\section*{Structural Dyson equation for an impurity or embedded cluster}

\textbf{Problem.} The potential of a host is changed on a finite set $C$ of sites. Derive the structural Dyson equation, its form for the scattering-path operator, the condition for gap states and the change $\Delta N$ in the number of states. Evaluate $\Delta N$ for a model of a vacancy in aluminium with one perturbed shell.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The electrons are independent and nonrelativistic, and $\hbar^2/2m=1$. States are counted per spin direction unless stated otherwise.
\item The Hamiltonian is $H=-\nabla^2+\sum_n V_n$. Each $V_n$ is real, bounded, spherically symmetric about $\mathbf R_n$ and confined to a sphere. The spheres do not overlap. Each $V_n$ acts on partial waves with $l\le l_{\max}$ and annihilates the higher ones.
\item The host, labelled h, is a finite set of spheres or a Bravais lattice of identical spheres. The perturbed system has the same spheres, and $\Delta V=V-V^{\mathrm h}$ vanishes outside the $N_C$ sites of $C$.
\item The energy $z$ has $\mathrm{Im}\,z>0$, and $\kappa=\sqrt z$ has $\mathrm{Im}\,\kappa>0$. A real energy $E$ means $E+i0$. The resolvent is $\mathcal G=(z-H)^{-1}$.
\end{enumerate}

The harmonics $Y_L$, $L=(l,m)$, are real, $h_l^+$ is the outgoing spherical Hankel function, and $J_L(\mathbf r)=j_l(\kappa r)Y_L(\hat{\mathbf r})$. Brackets denote integration without complex conjugation.

\subsection*{2. Free propagation and one scatterer}

The free resolvent has the kernel
\begin{equation}
\mathcal G_0(\mathbf r,\mathbf r')=-\frac{e^{i\kappa|\mathbf r-\mathbf r'|}}{4\pi|\mathbf r-\mathbf r'|}
=-i\kappa\sum_L j_l(\kappa r_<)\,h_l^+(\kappa r_>)\,Y_L(\hat{\mathbf r})Y_L(\hat{\mathbf r}').
\label{eq:free}
\end{equation}
For points in different spheres it is a regular solution of the Helmholtz equation in each argument. It can therefore be expanded in the $J_L$ about both centres:
\begin{equation}
\mathcal G_0(\mathbf R_n+\mathbf r,\mathbf R_{n'}+\mathbf r')=\sum_{LL'}J_L(\mathbf r)\,g^{nn'}_{LL'}\,J_{L'}(\mathbf r'),\qquad n\ne n'.
\label{eq:twocentre}
\end{equation}
This defines the structure constants $g$, with $g^{nn}=0$. Putting $\mathbf r=\mathbf r'=0$ gives the $s$-wave element $-e^{i\kappa d}/d$, where $d=|\mathbf R_n-\mathbf R_{n'}|$.

For sphere $n$ alone, define the transition operator, the regular solution and the $t$ matrix:
\begin{equation}
T_n=V_n(1-\mathcal G_0V_n)^{-1},\qquad
\phi^n_L=(1-\mathcal G_0V_n)^{-1}J_L=(1+\mathcal G_0T_n)J_L,\qquad
t^n_l=\langle J_L|T_n|J_L\rangle .
\label{eq:single}
\end{equation}
Its resolvent is $\mathcal G^n=\mathcal G_0+\mathcal G_0T_n\mathcal G_0$. By \eqref{eq:free}, $\phi^n_L=(j_l-i\kappa t^n_lh_l^+)Y_L$ outside the sphere. The outgoing wave is thus multiplied by $1-2i\kappa t^n_l$, which for $E>0$ defines the phase shift through $1-2i\kappa t^n_l=e^{2i\delta^n_l}$. Hence
\begin{equation}
t^n_l=-\kappa^{-1}e^{i\delta^n_l}\sin\delta^n_l .
\label{eq:t}
\end{equation}

\subsection*{3. The structural Green matrix}

For large $\mathrm{Im}\,z$ the Born series converges, and identities derived from it extend to $\mathrm{Im}\,z>0$ by analyticity. Collecting consecutive scatterings at one site into $T_n$ gives
\begin{equation}
\mathcal G=\mathcal G_0+\sum_n\mathcal G_0T_n\mathcal G_0+\sum_{n\ne n'}\mathcal G_0T_n\mathcal G_0T_{n'}\mathcal G_0+\dots
\end{equation}
Take the two arguments in spheres $n$ and $n'$. The terms with no propagation between different spheres sum to $\delta_{nn'}\mathcal G^n$. In the other terms, insert \eqref{eq:twocentre} for each such propagation. Each intermediate scattering then becomes a factor $t$. The scatterings at the two end sites, present or absent, turn $J_L$ into $\phi_L$. Therefore
\begin{equation}
\mathcal G(\mathbf R_n+\mathbf r,\mathbf R_{n'}+\mathbf r')=\delta_{nn'}\mathcal G^n(\mathbf r,\mathbf r')+\sum_{LL'}\phi^n_L(\mathbf r)\,G^{nn'}_{LL'}\,\phi^{n'}_{L'}(\mathbf r'),
\label{eq:rep}
\end{equation}
with the structural Green matrix
\begin{equation}
G=g+gtg+gtgtg+\dots=(1-gt)^{-1}g .
\label{eq:G}
\end{equation}
Here $t$ is diagonal in $n$ and $L$. Channels above $l_{\max}$ have $t=0$ and do not occur as intermediate indices, so all matrices below are restricted to $l\le l_{\max}$.

The host matrix is $G^{\mathrm h}=(1-gt^{\mathrm h})^{-1}g$, with the same $g$ because the centres are the same. For a lattice, Fourier transformation gives an integral over the Brillouin zone of volume $\Omega_{\mathrm{BZ}}$:
\begin{equation}
G^{\mathrm h,nn'}=\int_{\mathrm{BZ}}\frac{d^3k}{\Omega_{\mathrm{BZ}}}\,e^{i\mathbf k\cdot(\mathbf R_n-\mathbf R_{n'})}\,[1-g(\mathbf k)t^{\mathrm h}]^{-1}g(\mathbf k),\qquad
g(\mathbf k)=\sum_n g^{n0}e^{-i\mathbf k\cdot\mathbf R_n},
\end{equation}
where $\mathbf R_0=0$. The lattice sum converges because $\mathrm{Im}\,\kappa>0$.

\subsection*{4. The Dyson equation and its closure}

Let $\Delta t=t-t^{\mathrm h}$. Since $(1-gt^{\mathrm h})G^{\mathrm h}=g$,
\begin{equation}
1-gt=1-gt^{\mathrm h}-g\,\Delta t=(1-gt^{\mathrm h})(1-G^{\mathrm h}\Delta t).
\label{eq:factor}
\end{equation}
Insert this in $(1-gt)G=g$ and multiply from the left by $(1-gt^{\mathrm h})^{-1}$. The result is the structural Dyson equation
\begin{equation}
\boxed{G=G^{\mathrm h}+G^{\mathrm h}\,\Delta t\,G .}
\label{eq:dyson}
\end{equation}
The site index summed over in the last term lies in $C$, because $\Delta t$ vanishes elsewhere. If both outer indices are also taken in $C$, every element in the equation belongs to the block $CC$. The equation therefore closes on the perturbed sites:
\begin{equation}
G_{CC}=(1-G^{\mathrm h}_{CC}\Delta t)^{-1}G^{\mathrm h}_{CC}.
\label{eq:closed}
\end{equation}
This is a linear system of dimension $N_C(l_{\max}+1)^2$. The unperturbed sites enter through $G^{\mathrm h}_{CC}$.

Solving in the same way for $G_{Cn'}$ and substituting in \eqref{eq:dyson} gives the elements for arbitrary sites:
\begin{equation}
G^{nn'}=G^{\mathrm h,nn'}+G^{\mathrm h}_{nC}\,\Delta t\,(1-G^{\mathrm h}_{CC}\Delta t)^{-1}G^{\mathrm h}_{Cn'} .
\end{equation}

\subsection*{5. The scattering-path operator}

Define $\tau=t+tGt$. By \eqref{eq:G}, $\tau=t(1-gt)^{-1}$. If $t$ and $t^{\mathrm h}$ are invertible, then $\tau^{-1}=t^{-1}-g$, and subtracting the host relation removes $g$:
\begin{equation}
\tau^{-1}=(\tau^{\mathrm h})^{-1}+\Delta m,\qquad \Delta m=t^{-1}-(t^{\mathrm h})^{-1}.
\end{equation}
Multiplying by $\tau$ from the left and by $\tau^{\mathrm h}$ from the right gives $\tau^{\mathrm h}=\tau+\tau\,\Delta m\,\tau^{\mathrm h}$. Since $\Delta m$ vanishes outside $C$, this closes too: $\tau_{CC}=\tau^{\mathrm h}_{CC}(1+\Delta m\,\tau^{\mathrm h}_{CC})^{-1}$. For one impurity at site $0$,
\begin{equation}
\boxed{\tau^{00}_{\mathrm{imp}}=\tau^{\mathrm h,00}\left[1+\left(t_{\mathrm{imp}}^{-1}-(t^{\mathrm h})^{-1}\right)\tau^{\mathrm h,00}\right]^{-1}.}
\label{eq:tau}
\end{equation}
An empty site, $t_{\mathrm{imp}}=0$, is covered by \eqref{eq:closed}, which contains no inverse of $t$.

\subsection*{6. The perturbation determinant}

Consider the Fredholm determinant $D(z)=\mathrm{Det}(1-\mathcal G^{\mathrm h}\Delta V)$. It exists because $\Delta V$ acts in finitely many radial channels of finite range, which makes $\mathcal G^{\mathrm h}\Delta V$ trace class. Within the spheres of $C$, \eqref{eq:rep} reads
\begin{equation}
\mathcal G^{\mathrm h}=\mathcal G_{\mathrm s}+|\phi^{\mathrm h}\rangle\,G^{\mathrm h}_{CC}\,\langle\phi^{\mathrm h}| ,
\end{equation}
where $\mathcal G_{\mathrm s}$ is diagonal in the sites, with blocks $\mathcal G^{\mathrm h,n}$.

For each site, the definitions \eqref{eq:single} give two identities:
\begin{align}
1-\mathcal G_0V_n&=(1-\mathcal G_0V^{\mathrm h}_n)(1-\mathcal G^{\mathrm h,n}\Delta V_n),\label{eq:id1}\\
T_n-T^{\mathrm h}_n&=(1-V^{\mathrm h}_n\mathcal G_0)^{-1}\,\Delta V_n\,(1-\mathcal G_0V_n)^{-1}.\label{eq:id2}
\end{align}
The first implies $\phi=(1-\mathcal G_{\mathrm s}\Delta V)^{-1}\phi^{\mathrm h}$. The second, taken between free waves, implies $\Delta t=\langle\phi^{\mathrm h}|\Delta V|\phi\rangle$. Consequently
\begin{equation}
1-\mathcal G^{\mathrm h}\Delta V=(1-\mathcal G_{\mathrm s}\Delta V)\left(1-|\phi\rangle\,G^{\mathrm h}_{CC}\,\langle\phi^{\mathrm h}|\Delta V\right).
\end{equation}
By Sylvester's identity $\mathrm{Det}(1-AB)=\det(1-BA)$, the second factor has the determinant $\det(1-G^{\mathrm h}_{CC}\Delta t)$. By \eqref{eq:id1}, the determinant of the first is a product of ratios of $F^n_l$, the determinant of $1-\mathcal G_0V_n$ in one channel $L$. Thus
\begin{equation}
D=\prod_{n\in C}\prod_{l\le l_{\max}}\left(\frac{F^n_l}{F^{\mathrm h,n}_l}\right)^{2l+1}\det(1-G^{\mathrm h}_{CC}\Delta t).
\label{eq:D}
\end{equation}
For a bounded spherical potential of finite range, the Jost--Pais theorem identifies $F^n_l$ with the Jost function, so that $F^n_l=|F^n_l|e^{-i\delta^n_l}$ for $E>0$. The Hamiltonians are self-adjoint, so neither $D$ nor any $F$ vanishes for $\mathrm{Im}\,z>0$. The inverse in \eqref{eq:closed} therefore exists there.

\subsection*{7. Gap states and the number of states}

Let $E$ be real and outside the host spectrum. Then $H\psi=E\psi$ is equivalent to $\psi=\mathcal G^{\mathrm h}\Delta V\psi$, which has a nonzero solution if and only if $D(E)=0$. At an energy $E\ne0$ where no Jost function in \eqref{eq:D} vanishes, the gap states are therefore the solutions of
\begin{equation}
\boxed{\det\left[1-G^{\mathrm h}_{CC}(E)\,\Delta t(E)\right]=0 .}
\label{eq:gap}
\end{equation}

To count states, use $d\mathcal G^{\mathrm h}/dz=-(\mathcal G^{\mathrm h})^2$, the relation $(1-\mathcal G^{\mathrm h}\Delta V)^{-1}\mathcal G^{\mathrm h}=\mathcal G$ and the cyclic property of the trace:
\begin{equation}
\frac{d\ln D}{dz}=\mathrm{Tr}\,(\mathcal G\,\mathcal G^{\mathrm h}\Delta V)=\mathrm{Tr}\,(\mathcal G^{\mathrm h}\Delta V\,\mathcal G)=\mathrm{Tr}\,(\mathcal G-\mathcal G^{\mathrm h}).
\end{equation}
The change in the density of states is $-\pi^{-1}\mathrm{Im}\,\mathrm{Tr}\,(\mathcal G-\mathcal G^{\mathrm h})$. Integrating from below both spectra gives $\Delta N(E)=-\pi^{-1}\mathrm{Im}\ln D(E)$.

The logarithms of $D$ and of each $F$ are taken to vanish as $z\to-\infty$ and are continued through the upper half-plane. This fixes the branch of $\delta^n_l=-\mathrm{Im}\ln F^n_l$ and extends its definition to $E<0$. Inserting \eqref{eq:D} gives Lloyd's formula for the cluster:
\begin{equation}
\boxed{\Delta N(E)=\frac1\pi\sum_{n\in C}\sum_{l\le l_{\max}}(2l+1)\left(\delta^n_l-\delta^{\mathrm h,n}_l\right)-\frac1\pi\,\mathrm{Im}\ln\det\left[1-G^{\mathrm h}_{CC}\Delta t\right].}
\label{eq:lloyd}
\end{equation}
The boxed results hold under premises 1 to 4, with the further conditions stated for \eqref{eq:tau} and \eqref{eq:gap}.

\subsection*{8. Illustration: a model vacancy in aluminium}

\textbf{Model.} The host is a face-centred cubic fragment of 19 sites: a centre, its 12 first neighbours and its 6 second neighbours. Take $l_{\max}=0$, an assumed lattice constant $a=4.0$~\AA{} and an assumed $Z=3$ electrons per site. The energy $E$ is the Fermi energy of a free-electron gas of that density:
\begin{equation}
\kappa=\left(12\pi^2Z/a^3\right)^{1/3}=1.77\ \text{\AA}^{-1},\qquad E=11.9\ \text{eV}.
\end{equation}
The assumed phase shifts at $E$, in radians, are $\delta_{\mathrm h}=0.4$ on host sites, $\delta_{\mathrm v}=-0.6$ on the vacant centre and $\delta_{\mathrm s}=0.35$ on the shell $S$ of first neighbours. Thus $N_C=13$. All results below are those of this model.

Since $\ln D$ is continuous in the potentials, its branch follows from moving the phase shifts continuously away from their host values along a path on which $D\ne0$. We change the centre first and the shell second.

\textbf{Centre.} With $\eta=\delta_{\mathrm v}-\delta_{\mathrm h}$, \eqref{eq:t} gives $\Delta t_0=-\kappa^{-1}e^{i(2\delta_{\mathrm h}+\eta)}\sin\eta$. By \eqref{eq:D}, $D$ has the phase of
\begin{equation}
f=e^{-i\eta}\left(1-G^{\mathrm h,00}\Delta t_0\right)=\cos\eta+w\sin\eta,\qquad w=e^{2i\delta_{\mathrm h}}G^{\mathrm h,00}/\kappa-i .
\end{equation}
The host matrix \eqref{eq:G} yields $\mathrm{Re}\,w=0.00501$ and $\mathrm{Im}\,w=-0.812$. Because $\mathrm{Im}\,f=\mathrm{Im}\,w\,\sin\eta$ is positive for $-\pi<\eta<0$, the principal argument applies: $\arg f=0.906$.

\textbf{Shell.} Let $G^{(1)}$ be the structural matrix after the first step, and let $B=G^{(1)}_{SS}\Delta t_{\mathrm s}$. Applying \eqref{eq:factor} to each step gives
\begin{equation}
\det(1-G^{\mathrm h}_{CC}\Delta t)=\left(1-G^{\mathrm h,00}\Delta t_0\right)\det(1-B).
\end{equation}
The Frobenius norm of $B$ is $x=0.0905$, and it is smaller earlier on the path, since $|\Delta t_{\mathrm s}|=|\sin(\delta_{\mathrm s}-\delta_{\mathrm h})|/\kappa$. The series $\ln\det(1-B)=-\sum_{k\ge1}\mathrm{tr}\,B^k/k$ and the inequality $|\mathrm{tr}\,B^k|\le\sqrt{12}\,x^k$ give
\begin{equation}
|\ln\det(1-B)|\le\frac{\sqrt{12}\,x}{1-x}=0.345<\pi .
\end{equation}
The principal argument applies again: $\arg\det(1-B)=-0.0460$.

\textbf{Result.} The $13\times13$ system \eqref{eq:closed} gives $\mathrm{Re}\,G^{00}/\kappa=0.134$ and $\mathrm{Im}\,G^{00}/\kappa=0.128$, in agreement with direct solution of the perturbed $19\times19$ system \eqref{eq:G}. The two terms of \eqref{eq:lloyd}, doubled for spin, are:

\begin{center}
\begin{tabular}{lrrr}
\hline
Perturbed sites & Phase-shift term & Determinant term & $2\Delta N$\\
\hline
Centre & $-0.637$ & $0.060$ & $-0.577$\\
Centre and shell & $-1.019$ & $0.089$ & $-0.929$\\
\hline
\end{tabular}
\end{center}

Counting both spin directions, the model vacancy with its perturbed shell removes 0.929 states below $E$, of which 0.353 are removed by the change of the shell.

Lloyd's formula \eqref{eq:lloyd} is plotted against the phase shift $\delta_{\mathrm v}$ of the centre, with and without its determinant term, at fixed $E$ and $\delta_{\mathrm h}=0.4$; the shell is either unperturbed or has $\delta_{\mathrm s}=0.35$. The phase-shift term gives the straight lines and accounts for most of $2\Delta N$ at the model vacancy, $\delta_{\mathrm v}=-0.6$. The determinant term, which contains the scattering between sites, reduces the number of states removed there, but changes sign at more negative $\delta_{\mathrm v}$.

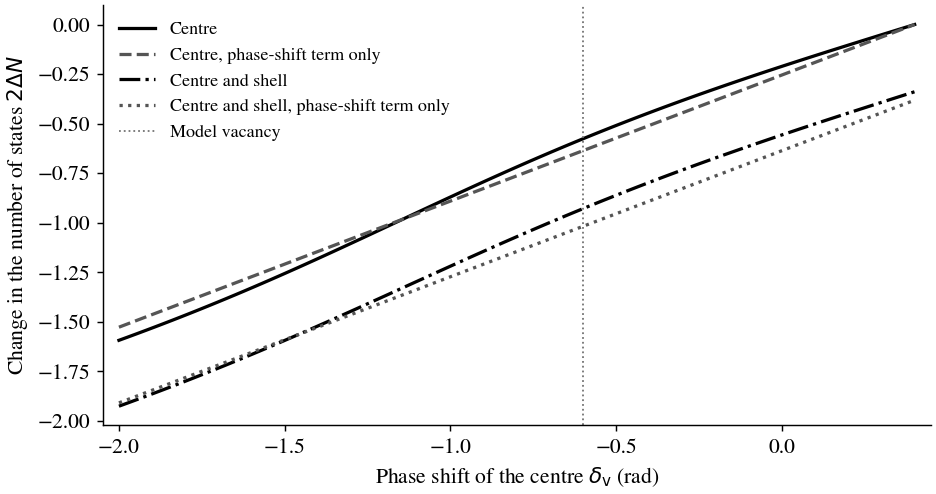

